Bit-line resistance and the far-end sensing delay RC/6: limits and scaling

A memory cell that draws a constant current I from one end of a floating bit line, of total resistance R and total capacitance C, lowers the voltage at the open far end by It/C − IR/6 once the transients have died out. The far end then reaches a sensing threshold later by RC/6 than it would on a line without resistance. At lower thresholds, which are crossed during the transient, the added delay is smaller, so RC/6 is also an upper bound.

1. Model and conventions

The line runs from x = 0 to x = L, with uniform resistance r = R/L and capacitance c = C/L per unit length. The capacitance is linear and ends on conductors at fixed potentials. The model has no inductance, leakage or noise. The line is precharged to a uniform potential and left floating. At t = 0 the selected cell, at x = 0, starts to sink the current I. The sense amplifier at x = L draws no current and trips when the potential there has fallen by V_s.

V(x,t) is the drop below the precharge level, so it is positive. J(x,t) is the line current, counted positive towards the cell. Ohm's law gives J = −(1/r) ∂V/∂x and charge conservation gives c ∂V/∂t = −∂J/∂x. The end conditions are J(0,t) = I and J(L,t) = 0.

The sensing time t_s is defined by V(L,t_s) = V_s. Without resistance the line is a single capacitor and the sensing time is t₀ = CV_s/I. The delay added by resistance is Δt = t_s − t₀.

The numerical example is a tungsten bit line with R = 3 kΩ and C = 1 pF, both taken as the values at 398 K. We assume a cell current I = 20 µA and a threshold V_s = 100 mV. Numbers that depend on assumed parameters describe this model.

2. Dimensional analysis

Put τ = RC, ξ = x/L, θ = t/τ and u = V/(IR). The two line equations combine into a diffusion problem with no free parameter:

  ∂u/∂θ = ∂²u/∂ξ²,  u(ξ,0) = 0,
  ∂u/∂ξ = −1 at ξ = 0,  ∂u/∂ξ = 0 at ξ = 1.   (1)

The length has dropped out, which leaves the five quantities t_s, R, C, I and V_s. They involve three independent units (volt, ampere, second), so by Buckingham's theorem they form two dimensionless groups. We choose θ_s = t_s/τ and

  v = V_s/(IR) = t₀/τ.

The sensing time and the added delay must have the forms

  t_s = τ θ_s(v),  Δt = τ δ(v),  δ = θ_s − v.   (2)

The group v does not contain C. At fixed R, I and V_s both times are therefore proportional to C, and capacitance has no crossover. Lowering R, lowering I and raising V_s all move the line towards large v, so one function δ(v) covers the regimes of all three.

3. Solution and the origin of 1/6

Integrating (1) over the line shows that the mean of u grows at unit rate. The mean drop is thus It/C at every time, whatever the resistance. Resistance determines how this drop is distributed along the line.

Look for a profile of fixed shape riding on the mean, u = θ + w(ξ). Equation (1) requires w″ = 1, w′(0) = −1 and w′(1) = 0, and w must average to zero. These conditions give

  w(ξ) = (1 − ξ)²/2 − 1/6.   (3)

The constant 1/6 is the average of the parabola (1 − ξ)²/2. The cell end runs IR/3 ahead of the mean and the far end runs IR/6 behind it. Their difference is IR/2, because the line current falls linearly from I to zero.

The remainder u − θ − w has zero slope at both ends and starts from −w. It is a sum of modes cos(nπξ), each decaying as exp(−n²π²θ). The cosine coefficients of w are 2∫₀¹ w cos(nπξ) dξ = 2/(n²π²), so with sums over n ≥ 1,

  u = θ + w(ξ) − (2/π²) Σ cos(nπξ) exp(−n²π²θ)/n².   (4)

Write f(θ) = u(1,θ) for the far-end response:

  f(θ) = θ − 1/6 + (2/π²) Σ (−1)ⁿ⁺¹ exp(−n²π²θ)/n².   (5)

Since Σ (−1)ⁿ⁺¹/n² = π²/12, this starts from f(0) = 0. For t ≫ τ/π² the sum has decayed, and in physical units

  V(L,t) = It/C − IR/6 = (I/C)(t − RC/6).   (6)

The far end follows the ramp of the resistance-free line, shifted in time by RC/6. The shift is independent of both the cell current and the threshold.

4. RC/6 is an upper bound

Differentiate (5), put q = exp(−π²θ) and apply the Jacobi triple product identity, which holds for |q| < 1:

  f′(θ) = 1 + 2 Σ (−1)ⁿ q^(n²) = Π (1 − q²ⁿ)(1 − q²ⁿ⁻¹)².   (7)

For θ > 0 every factor lies between 0 and 1 and grows with θ. Hence 0 < f′ < 1, and f is convex. Because f increases, the sensing condition f(θ_s) = v has a single root. Because f′ < 1, the lag θ − f(θ) increases steadily from 0 to its limit 1/6. The added delay δ is this lag evaluated at θ_s, so for every positive threshold

  0 < Δt < RC/6,  Δt/t₀ < 1/(6v).   (8)

A line that satisfies IR/6 < εV_s therefore loses less than a fraction ε of t₀ to its resistance.

5. Large v: low resistance, weak cell or high threshold

For large v the threshold is crossed late and the n = 1 term leads the sum in (5). The sensing condition becomes θ_s = v + 1/6 − (2/π²) exp(−π²θ_s). Inserting θ_s ≈ v + 1/6 in the exponent gives

  Δt ≈ (RC/6) {1 − (12/π²) exp[−π²(v + 1/6)]}.   (9)

The next iteration adds a term of order exp(−2π²v). At fixed I and V_s, the correction in (9) vanishes faster than any power of R as R → 0. The expansion of t_s in powers of R thus ends at the linear term RC/6.

To mark the edge of this regime, require Δt to be within 1 % of RC/6. Solving with the full series (5) gives v ≥ 0.321.

6. Small v: high resistance, strong cell or low threshold

At early times many modes contribute to (5), and a different series is needed. Let s be the Laplace variable conjugate to θ, put k = √s, and mark transforms with a tilde. The transform of (1) is solved by ũ = cosh[k(1 − ξ)]/(sk sinh k). At the far end, with sums over m ≥ 0,

  f̃ = 1/(sk sinh k) = 2s^(−3/2) Σ exp[−(2m + 1)k].   (10)

The terms are images of the source at distances L, 3L, 5L and so on. The inverse transform of s^(−3/2) exp(−ak) is 2√θ ierfc[a/(2√θ)], where ierfc z = exp(−z²)/√π − z erfc z. Therefore

  f(θ) = 4√θ Σ ierfc[(2m + 1)/(2√θ)].   (11)

For small θ the m = 0 term leads. The large-argument expansion of erfc gives ierfc z ≈ exp(−z²)[1 − 3/(2z²)]/(2√π z²), and with z² = 1/(4θ),

  f(θ) ≈ (8/√π) θ^(3/2) exp[−1/(4θ)] (1 − 6θ).   (12)

To invert this, put y = 1/(4θ_s) and Λ = ln[1/(√π v)]. The logarithm of f(θ_s) = v reads y + (3/2) ln y + O(1/y) = Λ. One iteration gives y = Λ − (3/2) ln Λ, with a remainder of order (ln Λ)/Λ. For Λ ≫ 1,

  t_s ≈ RC/{4[Λ − (3/2) ln Λ]},  Λ = ln[IR/(√π V_s)].   (13)

In this regime t₀/t_s = v/θ_s tends to zero, so the sensing time is set by diffusion along the line. Raising the cell current shortens it as 1/ln I, in place of the 1/I of the large-v regime.

7. Crossovers and scaling

There is a crossover in time, between the two series for the waveform. The first mode decays with exponent π²θ and the first image grows with exponent 1/(4θ). These are equal at θ = 1/(2π). At that point, (5) cut after n = 1 has a relative error of 0.27 %, and the first term of (11) has a relative error of 6.1 × 10⁻⁷. The two one-term forms thus overlap and together describe the whole waveform.

There is also a crossover in v, where resistance doubles the sensing time. The condition Δt = t₀ means f(2v) = v. Since f is convex and starts from zero, f(θ)/θ rises steadily from 0 to 1, and the condition has one positive root,

  v_c = 0.158.

Using the ramp (6) in place of the full response would put it at 1/6. For v ≫ v_c the time to discharge the capacitance dominates, and for v ≪ v_c diffusion dominates. For the individual parameters this means the following.

Resistance. The crossover is at R_c = V_s/(v_c I). Well below it, t_s = t₀ + RC/6. Well above it, t_s grows as R/ln R by (13).

Current. The crossover is at I_c = V_s/(v_c R). Well below it, t_s is a term in 1/I plus a constant. Well above it, the gain from more current is logarithmic.

Threshold. The crossover is at V_c = v_c IR. Well above it, t_s is linear in V_s with slope C/I and intercept RC/6. Well below it, t_s falls to zero as 1/ln(1/V_s).

Length. At fixed r and c, the group v varies as 1/L, and for large v

  t_s ≈ (cV_s/I) L + (rc/6) L².   (14)

The relative cost of resistance grows in proportion to L, and the crossover is at L_c = V_s/(v_c Ir). Far beyond it, t_s grows as L²/ln L. Within the range of (14), halving the line halves t₀ and divides Δt by four.

8. Numbers for the tungsten line

The given R and C yield τ = 3 ns, a slowest decay time τ/π² = 0.304 ns, and a late-time added delay

  RC/6 = 0.500 ns.

With the assumed cell, IR = 60 mV and the far end lags the mean by IR/6 = 10 mV. The assumed threshold gives v = 1.67, inside the large-v regime. Then t₀ = 5 ns and t_s = 5.50 ns, an increase of 10.0 %. The relative correction in (9) is 1.7 × 10⁻⁸.

The table varies the threshold at fixed current, with t_s obtained from the full series (5).

  V_s (mV) | v | t₀ (ns) | t_s (ns) | Δt (ns) | Δt/(RC/6)
  0.1 | 0.00167 | 0.00500 | 0.208 | 0.203 | 0.407
  1 | 0.0167 | 0.0500 | 0.373 | 0.323 | 0.646
  10 | 0.167 | 0.500 | 0.975 | 0.475 | 0.951
  30 | 0.500 | 1.50 | 2.00 | 0.499 | 0.998
  100 | 1.67 | 5 | 5.50 | 0.500 | 1.000

In the first row resistance accounts for most of the sensing time, although Δt is less than half of RC/6. There Λ = 5.82, and the asymptotic form (13) gives t_s ≈ 0.236 ns.

Changing one parameter at a time from the example, the crossover v = v_c is reached at R_c = 31.7 kΩ, at I_c = 211 µA, at V_c = 9.46 mV, or on a line 10.6 times as long.

The added delay from the full series (5) is compared in the figure with the large-v form (9) and the bound RC/6 = 0.500 ns, as the threshold varies at fixed R = 3 kΩ, C = 1 pF and I = 20 µA. Above V_c the two curves nearly coincide, and from V_s = 19.3 mV upwards the delay is within 1 % of the bound. Well below V_c the threshold is crossed during the transient, so the delay falls slowly as V_s is lowered and both (9) and RC/6 overestimate it.

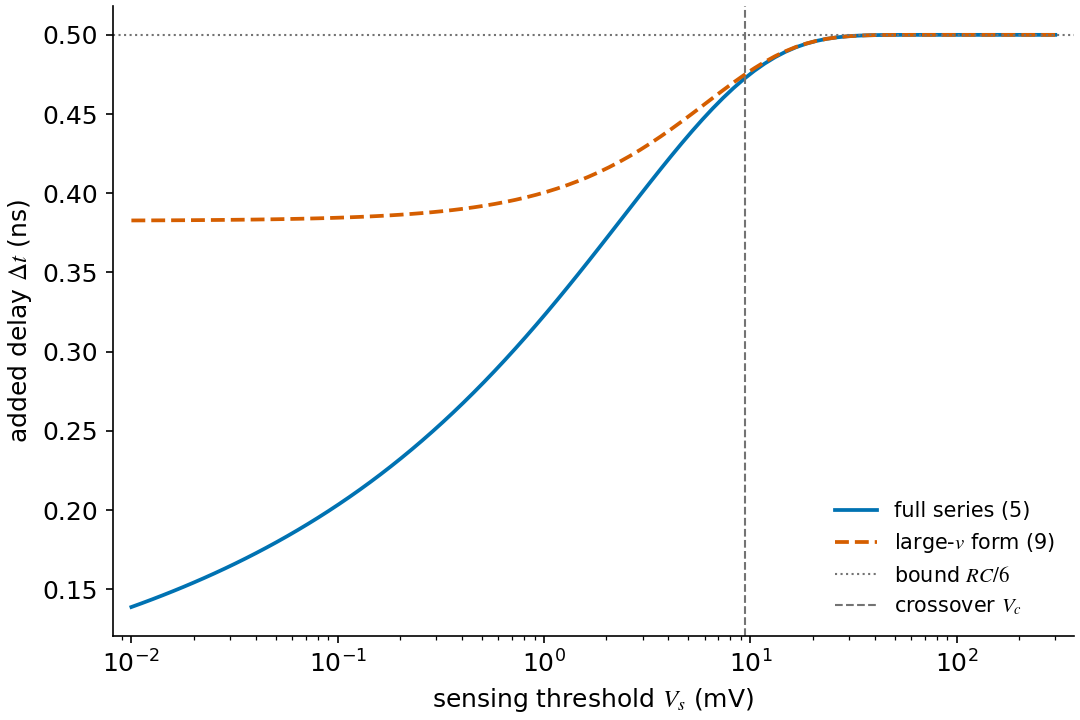

9. Cell position and amplifier capacitance

Now place the cell at ξ = b, with 0 ≤ b ≤ 1, leave the end ξ = 0 open, and load the sensed end with a capacitance C_s = κC. The reference time becomes t₀ = (C + C_s)V_s/I.

For ξ < b the transform ũ is proportional to cosh kξ. For ξ > b it is f̃ {cosh[k(1 − ξ)] + κk sinh[k(1 − ξ)]}, which satisfies the load condition ∂ũ/∂ξ = −κsũ at ξ = 1. At the cell, ũ is continuous and its slope jumps by −1/s. Matching the two pieces gives

  f̃ = cosh(kb)/[sk (sinh k + κk cosh k)].   (15)

The poles away from the origin lie at s = −λ², with sin λ + κλ cos λ = 0. The positive roots exceed π/2, so the transients have decayed for θ ≫ 4/π². What remains comes from the double pole at s = 0. Expanding there gives f̃ = (1 − δs + …)/[(1 + κ)s²], which is the ramp f = (θ − δ)/(1 + κ) with

  δ = (1 + 3κ)/[6(1 + κ)] − b²/2.   (16)

Position. With no load, Δt = (RC/6)(1 − 3b²). The cell farthest from the amplifier is the slowest, and the correction for small b is quadratic. The added delay changes sign at b = 1/√3 and reaches −RC/3 at b = 1, where the sensed node is the cell node and runs ahead of the mean. The spread over all positions is RC/2, or 1.50 ns in the example.

Load. For b = 0 and small κ, δ ≈ 1/6 + κ/3. For large κ, δ ≈ 1/2 − 1/(3κ). The crossover is at κ = 1, where δ = 1/3 lies midway between the limits. As κ → ∞ the sensed end stays at a fixed potential, and the charge it supplies approaches I(t − RC/2). An amplifier that clamps the line and integrates the current therefore sees a delay of RC/2. An assumed load C_s = 0.2 pF on the example line gives t₀ = 6 ns and Δt = 0.667 ns.

10. Finite output conductance of the cell

Return to b = 0 and κ = 0, and let the cell draw I − GV(0,t), where G is a constant output conductance. This adds the group γ = GR. The drop now saturates at I/G, so the threshold is reached provided that p = GV_s/I = γv is below 1. Without resistance V = (I/G)[1 − exp(−Gt/C)], and the reference time is t₀ = (C/G)ℓ with ℓ = −ln(1 − p).

The condition at the cell becomes −∂ũ/∂ξ = 1/s − γũ. With ũ = f̃ cosh[k(1 − ξ)] it gives

  f̃ = 1/[s(k sinh k + γ cosh k)].   (17)

The poles lie at s = 0 and at s = −λ², where λ tan λ = γ. Let λ now denote the lowest root, which is below π/2. The other roots exceed π, so their modes decay faster than exp(−π²θ). Once they have died out, the two remaining residues give f = [1 − A exp(−λ²θ)]/γ, and

  θ_s = (ℓ + ln A)/λ²,  A = 2 sin λ/(λ + sin λ cos λ).   (18)

Small γ. Inverting γ = λ² + λ⁴/3 + 2λ⁶/15 + … gives 1/λ² ≈ 1/γ + 1/3 + γ/45, and expanding A gives ln A ≈ λ²/6 − λ⁴/60. The term ℓ/γ in θ_s is t₀/τ, so at fixed p

  Δt = RC [1/6 + ℓ/3 + γ(ℓ/45 − 1/60) + O(γ²)].   (19)

The term ℓ/3 arises because the cell end runs ahead of the mean, which reduces the cell current. It equals the term 1/6 at ℓ = 1/2, that is at p = 0.393. Recovering RC/6 thus takes small p as well as small γ.

Large γ. The root approaches π/2 as λ ≈ (π/2)(1 − 1/γ), and A = 4/π + O(1/γ²). For p close enough to 1 that the higher modes have decayed,

  t_s ≈ (4RC/π²)(1 + 2/γ)[ℓ + ln(4/π)].   (20)

The cell now acts as a voltage source. The limiting time constants of the two regimes, C/G and 4RC/π², cross at γ = π²/4.

An assumed output resistance 1/G = 50 kΩ gives γ = 0.0600 and p = 0.100 in the example. Then t₀ = 5.27 ns, and the added delay is 0.6028 ns from (18) and 0.6028 ns from (19).

11. Temperature

Hold C, I and V_s fixed, so that temperature acts through R(T). Model the resistance by Matthiessen's rule, as a constant residual part plus a phonon part of Bloch–Grüneisen form:

  R(T) = R(T₁) [η + (1 − η) B(T)/B(T₁)],
  B(T) = (T/T_D)⁵ ∫ χ⁵ dχ/[4 sinh²(χ/2)].   (21)

The integral runs from 0 to T_D/T. Here T₁ = 398 K, and η = 0.5 is the assumed residual share at T₁. For T_D the model takes the Debye temperature of tungsten, 400 K (compiled value, listed by Wikipedia).

At high temperature the integrand is χ³(1 − χ²/12 + …). At low temperature the integral tends to 5! ζ(5), where ζ is the Riemann zeta function, less a tail whose leading term is (T_D/T)⁵ exp(−T_D/T). Hence

  B ≈ [T/(4T_D)] [1 − T_D²/(18T²)]  for T ≫ T_D,
  B ≈ 5! ζ(5)(T/T_D)⁵ − exp(−T_D/T)  for T ≪ T_D.   (22)

The leading terms cross at T = T_D/[4 · 5! ζ(5)]^(1/4) = 84.7 K. The example lies on the linear side: at T₁ the integral gives B = 0.2353 and the high-temperature form gives 0.2348.

Cooling lowers R and raises v, so the line stays in the large-v regime and Δt follows R(T)C/6. At 298 K the model has R = 2.58 kΩ and Δt = 0.429 ns. As T → 0 the delay tends to the residual value ηR(T₁)C/6 = 0.250 ns.

12. Range of validity

The result Δt = RC/6 rests on a uniform linear line, a constant current switched on at one end, an open sensed end, and a threshold crossed after the transients have decayed. For small b, κ, p and γ, on a uniform linear line with the threshold still crossed after the transients have decayed, the leading terms of (16) and (19) add. Dropping products of the small quantities,

  Δt ≈ (RC/6)(1 − 3b² + 2κ + 2p − γ/10),   (23)

where Δt is measured against a resistance-free line with the same cell and the same load.